Two $d$ electrons in a light ion are sorted by total $L$ and $S$. In a very heavy ion, each electron first couples its own spin and orbit to $j=\tfrac32$ or $\tfrac52$. To see what survives between these limits, follow one level, the $^1D_2$ of a Ti$^{2+}$-like $d^2$ ion, while the spin–orbit parameter $\xi$ is turned up. The electron repulsion stays fixed, with Racah parameters $B$ and $C$ chosen to resemble Ti$^{2+}$. A real series of heavier ions would change these too.

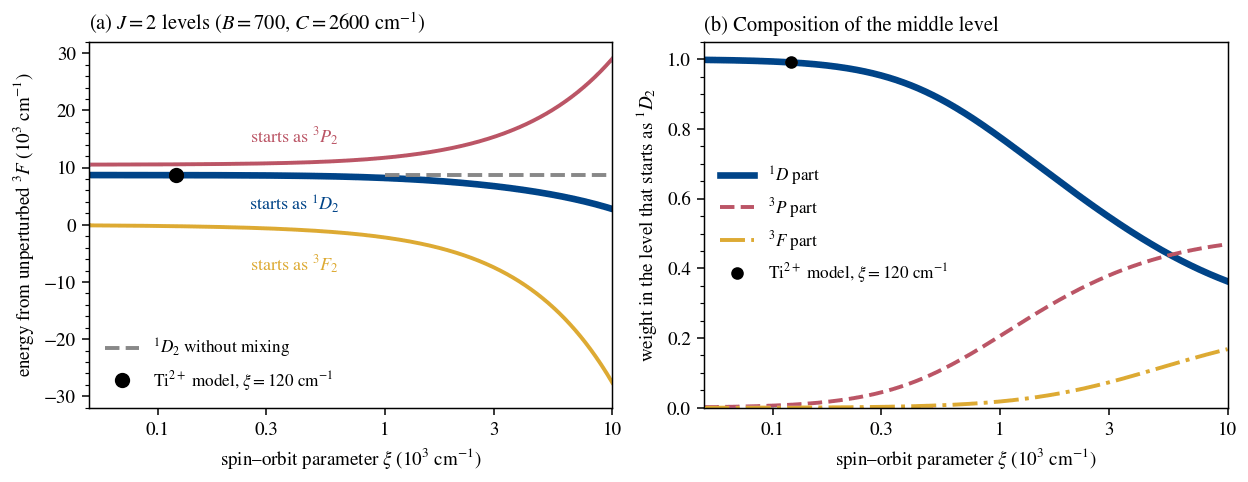

At the black dot the level is a singlet in all but name. Spin–orbit coupling conserves $J$, so only $^3P_2$ and $^3F_2$ can mix into it. The squared couplings are similar, $2.1\,\xi^2$ and $2.4\,\xi^2$, but the unperturbed distances are not: 1.8 to $^3P$ and 8.7 to $^3F$, in $10^3$ cm$^{-1}$. For weak coupling, the ratio of the admixed weights is therefore

$$\frac{2.1/1.8^2}{2.4/8.7^2}\approx 20 .$$

This is why the salmon dashed curve in (b) lifts off long before the yellow one.

Now move right in (b) to where the salmon curve meets the blue. Beyond this point the largest part of our "singlet" is a triplet. At the same $\xi$ in (a), the thick blue curve shows no break: the level is still the middle one of three, still with $J=2$. Its place and its $J$ carry over; its $L$ and $S$ do not.

What is it turning into? For one $d$ electron, $\mathbf l\cdot\mathbf s$ is $+1$ for $j=\tfrac52$ and $-\tfrac32$ for $j=\tfrac32$ (in units of $\hbar^2$). Two electrons can form $J=2$ in three ways, whose energies change with $\xi$ at the rates $-3$, $-\tfrac12$ and $+2$. The middle rate belongs to one electron of each kind.

Test this on the thick curve in (a). Read its energy at $\xi=3$ and at $\xi=10$, and divide the change by 7. The result is about $-0.6$, already close to $-\tfrac12$. The downward bend comes largely from the logarithmic axis; against a linear $\xi$, this stretch would be nearly straight.

The composition is slower to arrive. In the pure heavy-ion limit the middle state is 24% $^1D$, 50% $^3P$ and 26% $^3F$. Compare these with the right edge of (b): the singlet part still has a good way to fall, and the $^3F$ part a good way to rise.

Energy and composition approach the limit differently for a reason. The slope $dE/d\xi$ is the expectation value of the spin–orbit operator, and an expectation value is stationary around an eigenstate. A small error in the state, of order $1/\xi$, changes the weights by order $1/\xi$ but the slope only by order $1/\xi^2$. A level can thus move almost like a heavy-ion level while its make-up still remembers the light ion.